CLAMPED PIEZORESPONSE OF A THIN FILM

Conventions. Axis 3 is the film normal and points from the substrate to the free surface. Axes 1 and 2 lie in the plane. The film occupies 0 < z < t and is poled along +3. S is strain, T stress (tension positive), E field, D electric displacement; each symbol means the change caused by the drive. The response is linear and quasi-static. Properties are isotropic in the plane. The compliances s are taken at constant field, and the permittivity ε at constant stress:

S₁ = s₁₁T₁ + s₁₂T₂ + s₁₃T₃ + d₃₁E₃
S₂ = s₁₂T₁ + s₁₁T₂ + s₁₃T₃ + d₃₁E₃
S₃ = s₁₃(T₁ + T₂) + s₃₃T₃ + d₃₃E₃
D₃ = d₃₁(T₁ + T₂) + d₃₃T₃ + εE₃     (1)

Abbreviation: s₊ = s₁₁ + s₁₂. The drive U is the potential of the bottom electrode minus that of the top electrode. The quadratic energy density of the film in T and E is positive definite. Electrodes have zero thickness in the mechanical model.

PROBLEM 1. Which quantities are fixed?

A film is bonded to a rigid, flat substrate. Its top electrode is wide, and the probe tip rests on it far from the edge, with a contact force that does not change with the drive. Find S₁, S₂, T₃ and E₃ below the tip.

Solution. Far from the edge, take fields that depend on z alone.

Lateral strain: the displacement is u(z), so S₁ = ∂u₁/∂x = 0 and S₂ = ∂u₂/∂y = 0.

Shear: equilibrium gives dT₅/dz = 0, and the free surface gives T₅ = 0. The potential depends on z, so E₁ = 0. Hence S₅ = du₁/dz = 0. With u₁(0) = 0, there is no sideways motion. The same holds for u₂.

Normal stress: equilibrium gives dT₃/dz = 0. The drive adds no load at z = t, so T₃ = 0 throughout the film.

Field: the film holds no free charge, so dD₃/dz = 0. With S₁ = S₂ = T₃ = 0, equations (1) make D₃ proportional to E₃, with a factor κ that does not depend on z. Problem 5 finds κ and shows that it is positive. Hence E₃ is uniform. From E₃ = −dφ/dz and the definition of U,

E₃ = U/t.

The four conditions are therefore

S₁ = S₂ = 0, T₃ = 0, E₃ = U/t.     (2)

PROBLEM 2. The stress that holds the film

Find the lateral stress under conditions (2), and its sign for d₃₁ < 0 and E₃ > 0.

Solution. The first two lines of (1) become

s₁₁T₁ + s₁₂T₂ = −d₃₁E₃
s₁₂T₁ + s₁₁T₂ = −d₃₁E₃.

Their difference is (s₁₁ − s₁₂)(T₁ − T₂) = 0. An in-plane stress T₁ = −T₂ = T stores the energy density (s₁₁ − s₁₂)T², so s₁₁ − s₁₂ > 0 and T₁ = T₂. Then

T₁ = T₂ = −d₃₁E₃/s₊.     (3)

The sign of s₊ follows in the same way. For T₁ = T₂ = T, with T₃ = 0 and E₃ = 0, the stored energy density is

½(S₁T₁ + S₂T₂) = s₊T² > 0.

So s₊ > 0. For d₃₁ < 0 and E₃ > 0 the stress is tensile: without the bond the film would shrink sideways, and the substrate holds it at its original width.

PROBLEM 3. The clamped coefficient

Find the height change of the top surface per volt. State how its sign depends on the direction of poling when the voltage is counted at the top electrode.

Solution. Put (3) and T₃ = 0 into the third line of (1):

S₃ = d₃₃E₃ + 2s₁₃T₁ = (d₃₃ − 2d₃₁s₁₃/s₊)E₃.

The strain is uniform and the bottom face is at rest, so the top surface rises by tS₃. With tE₃ = U, the thickness cancels:

rise = d_f U,
d_f = d₃₃ − 2d₃₁s₁₃/(s₁₁ + s₁₂).     (4)

This is the substrate-clamped coefficient. The first term is the strain of a free film. The second is the Poisson response to the holding stress. If d₃₁ and s₁₃ are both negative, their product is positive, and clamping lowers the coefficient.

Phase: let V be the voltage of the top electrode against the bottom one. Then V = −U, and the rise is −d_f V. For d_f > 0 and poling toward the surface, height and V are in antiphase. Reversed poling changes the sign of d₃₃ and d₃₁ in the fixed axes and leaves s unchanged. The rise is then +d_f V, with d_f evaluated from the original coefficients, and height and V are in phase.

PROBLEM 4. The same coefficient from stiffnesses

With strain and field as variables, the normal stress is

T₃ = c₁₃(S₁ + S₂) + c₃₃S₃ − e₃₃E₃,

where c is the stiffness at constant field. Find d_f in these constants and show that it agrees with (4).

Solution. Conditions (2) give 0 = c₃₃S₃ − e₃₃E₃, so

d_f = e₃₃/c₃₃.     (5)

To compare, express c₁₃ and c₃₃ by compliances. Set E₃ = 0 and S₁ = S₂ = 0, and impose S₃. The first line of (1) gives T₁ = T₂ = −s₁₃T₃/s₊. The third line then gives

S₃ = (s₃₃ − 2s₁₃²/s₊)T₃.

Since T₃ = c₃₃S₃ and T₁ = c₁₃S₃ in this state,

c₃₃ = 1/(s₃₃ − 2s₁₃²/s₊),
c₁₃ = −c₃₃s₁₃/s₊.     (6)

Stress is stiffness times the strain that remains after the free piezoelectric strain is subtracted. Its third component therefore contains

e₃₃ = 2c₁₃d₃₁ + c₃₃d₃₃.

Division by c₃₃ and use of (6) gives

e₃₃/c₃₃ = d₃₃ − 2d₃₁s₁₃/s₊,

which is (4). Thus d_f combines two free coefficients, but one piezoelectric stress constant and one stiffness suffice to state it.

PROBLEM 5. Charge and capacitance of the clamped film

The film stays bonded to the rigid substrate. A uniform normal stress T₃ now acts on the wide top electrode, together with a field E₃. Find D₃. Identify the coefficient of T₃, and show that κ from Problem 1 is positive.

Solution. With S₁ = S₂ = 0 and T₁ = T₂, the first line of (1) gives

T₁ = −(s₁₃T₃ + d₃₁E₃)/s₊.

Insert this into the last line of (1):

D₃ = (d₃₃ − 2d₃₁s₁₃/s₊)T₃ + (ε − 2d₃₁²/s₊)E₃
   = d_f T₃ + κE₃,
κ = ε − 2d₃₁²/s₊.     (7)

At zero field, the charge per unit area and unit stress is d_f. The same coefficient thus governs height per volt and charge per force, provided that both measurements keep the lateral strain at zero.

Sign of κ: for T₃ = 0 and T₁ = T₂ = T, the quadratic energy density is

s₊T² + 2d₃₁TE₃ + ½εE₃².

Its minimum over T lies at T = −d₃₁E₃/s₊ and equals ½κE₃². The energy density is positive definite, so κ > 0. This completes the argument for a uniform field in Problem 1.

The capacitance per area of the clamped film with a free top face is κ/t. For d₃₁ ≠ 0 it is lower than ε/t, whatever the sign of d₃₁.

PROBLEM 6. Silicon under equal lateral stress

To test the premise of a rigid substrate, replace it by a (001) silicon plate. Its cube axes lie along 1, 2 and 3, and its faces carry no normal load. Find the ratio M of lateral stress to lateral strain when both are equal along 1 and 2. Find also the thickness strain per lateral stress.

Solution. Let S be the lateral strain and S₃ the thickness strain of the plate. Zero normal stress means

2C₁₂S + C₁₁S₃ = 0, so S₃ = −2(C₁₂/C₁₁)S.

The lateral stress is

(C₁₁ + C₁₂)S + C₁₂S₃ = MS,
M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.     (8)

The thickness strain per lateral stress is −2η, with

η = C₁₂/(C₁₁M).     (9)

The compiled values of Oses 2018, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa, give M = 180 GPa and η = 0.00214 GPa⁻¹. Lateral compression therefore thickens the plate.

PROBLEM 7. Height reading on a substrate that yields

The film and its top electrode cover the whole plate of thickness h. Forces at the rim hold the plate flat, but it can change its width without friction. The probe reads the height of the top surface above the back face. Find the coefficient d_h of this reading, away from the rim. Does d_h approach d_f when the plate is much thicker than the film?

Solution. Film and plate share the lateral strain S. No net lateral force acts on the pair:

T₁t + MSh = 0, so S = −T₁t/(Mh).

For the film, S = s₊T₁ + d₃₁E₃. Elimination of S gives

T₁ = −d₃₁E₃/[s₊ + t/(Mh)].

The film thickens by t(d₃₃E₃ + 2s₁₃T₁). The lateral stress in the plate is −T₁t/h, so the plate thickens by

h · (−2η) · (−T₁t/h) = 2ηT₁t.

Add both parts and divide by U = tE₃:

d_h = d₃₃ − 2d₃₁(s₁₃ + η)/[s₊ + t/(Mh)].     (10)

Two limits differ.

Stiff plate: let C₁₁ and C₁₂ grow without bound at a fixed ratio. Then η and 1/M vanish, and d_h becomes d_f.

Thick plate: let t/h go to zero at fixed stiffness. Then

d_h → d_f − 2d₃₁η/s₊.     (11)

The extra term survives. The strain of the plate falls as 1/h, but it acts over the thickness h, so the product stays finite. A thick plate restores the lateral clamp of the film without removing the plate's own share of the height reading. For d₃₁ < 0 this share is positive.

PROBLEM 8. A plate that is free to bend

Remove the forces at the rim and let the back face rest on a ring of radius r. The probe stands above the centre of the ring. Find the contribution of bending to the height per volt, to first order in t/h.

Solution. Put z = 0 at the interface, so the plate fills −h < z < 0. Its lateral strain is a + bz. To first order in t/h the film pulls with the force per width T₁t, with T₁ from (3). The moment of this force about z = 0 is of second order. Balance of force and moment gives

M(ah − bh²/2) = −T₁t
M(−ah²/2 + bh³/3) = 0.

The second line gives b = 3a/(2h). The first then gives

a = −4T₁t/(Mh), b = −6T₁t/(Mh²).

The lateral displacement is (a + bz) times the distance from the axis. Zero shear strain requires that the height vary with radius as −br²/2. The centre therefore stands above the ring by br²/2. With T₁t = −d₃₁U/s₊, the contribution per volt is

d_b = 3d₃₁r²/(s₊Mh²).     (12)

For d₃₁ < 0 and U > 0 the centre sinks, since the film is in tension and the rim curls up. This term grows as (r/h)², while (4) contains neither length.

PROBLEM 9. Poled lead zirconate titanate on platinized silicon

Apply the results to a model film of poled lead zirconate titanate with these assumed parameters:

s₁₁ = 0.014 GPa⁻¹
s₁₂ = −0.0045 GPa⁻¹
s₁₃ = −0.006 GPa⁻¹
s₃₃ = 0.017 GPa⁻¹
d₃₃ = 0.25 nm/V
d₃₁ = −0.11 nm/V
ε/ε₀ = 1200

The film is 1000 nm thick, and the (001) silicon plate is 0.05 cm thick. The platinum serves as the bottom electrode and, like any layer between it and the silicon, has zero thickness in the model. The drive amplitude is U = 1 V.

(a) Find the holding stress, the clamped coefficient and the clamped permittivity for a rigid substrate.
(b) Find the height coefficient on silicon, with the plate held flat as in Problem 7.
(c) Find the bending term for a ring of radius 0.5 cm.
(d) A supposed height reading is 0.12 nm/V. Find d₃₃ from it with the rigid formula and with the silicon formula, keeping the compliances and the ratio d₃₁/d₃₃ of the model.

Solution. The parameters are admissible: s₁₁ > s₁₂, s₊ > 0, s₊s₃₃ > 2s₁₃² and κ > c₃₃d_f². These conditions make the energy density positive definite for the stresses and the field used here.

(a) The sum s₊ is 0.00950 GPa⁻¹. Equation (3) gives a tensile stress amplitude

T₁ = 0.0116 GPa.

Equation (4) gives

d_f = 0.111 nm/V.

This is 0.444 of the free coefficient, so in this model the clamp removes more than half of the response. At the stated drive the surface moves with an amplitude of 0.111 nm. Equation (7) lowers the relative permittivity from 1200 to 912.

(b) The term t/(Mh) is less than one hundredth of s₊, so the lateral clamp is nearly that of a rigid substrate. The height coefficient is nevertheless

d_h = 0.161 nm/V,

which is 1.45 times d_f. The difference comes mainly from the thickening of the silicon, as (11) predicts. A reading of top-surface height on this plate is thus not a reading of d_f. The change in film thickness alone, measured between top surface and interface, would be 0.111 nm/V.

Plate thickness h is varied in the figure, with the plate held flat, the film kept 1000 nm thick and the material parameters unchanged. As h grows, the change in film thickness per volt falls to d_f, while the height coefficient d_h levels off above it.

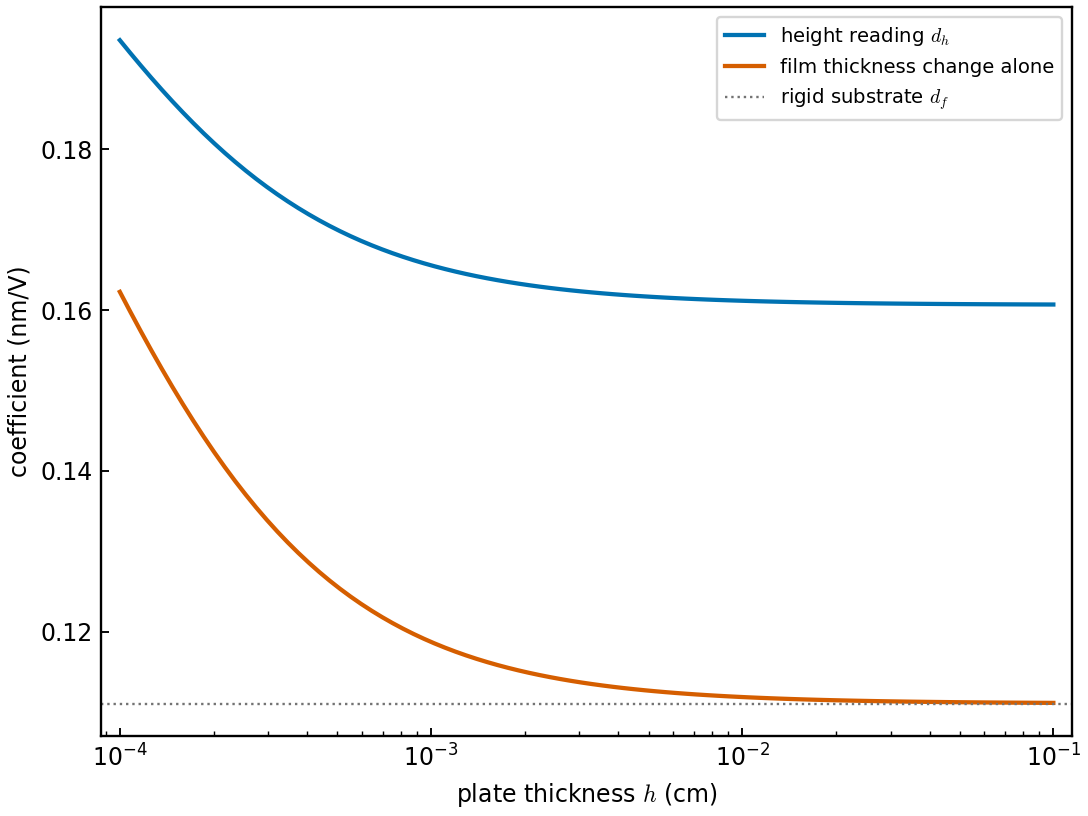

(c) Equation (12) gives

d_b = −19.3 nm/V.

Its magnitude is more than a hundred times d_h. On this ring the probe would record chiefly the bow of the plate, with the opposite sign to the film's own response.

(d) Write d₃₁ = −ρd₃₃, with ρ = 0.440 in the model. Equation (4) becomes

d_f = d₃₃(1 + 2ρs₁₃/s₊).

If the reading is taken as d_f, then

d₃₃ = 0.270 nm/V.

Equation (10) becomes

d_h = d₃₃[1 + 2ρ(s₁₃ + η)/(s₊ + t/(Mh))].

If the reading is taken as d_h, then

d₃₃ = 0.187 nm/V.

The rigid formula overstates d₃₃ here by the factor 1.45, because it credits the film with the thickening of the silicon. For a rigid substrate η = 0 and 1/M = 0, both routes coincide, and the measured coefficient is d₃₃ − 2d₃₁s₁₃/(s₁₁ + s₁₂).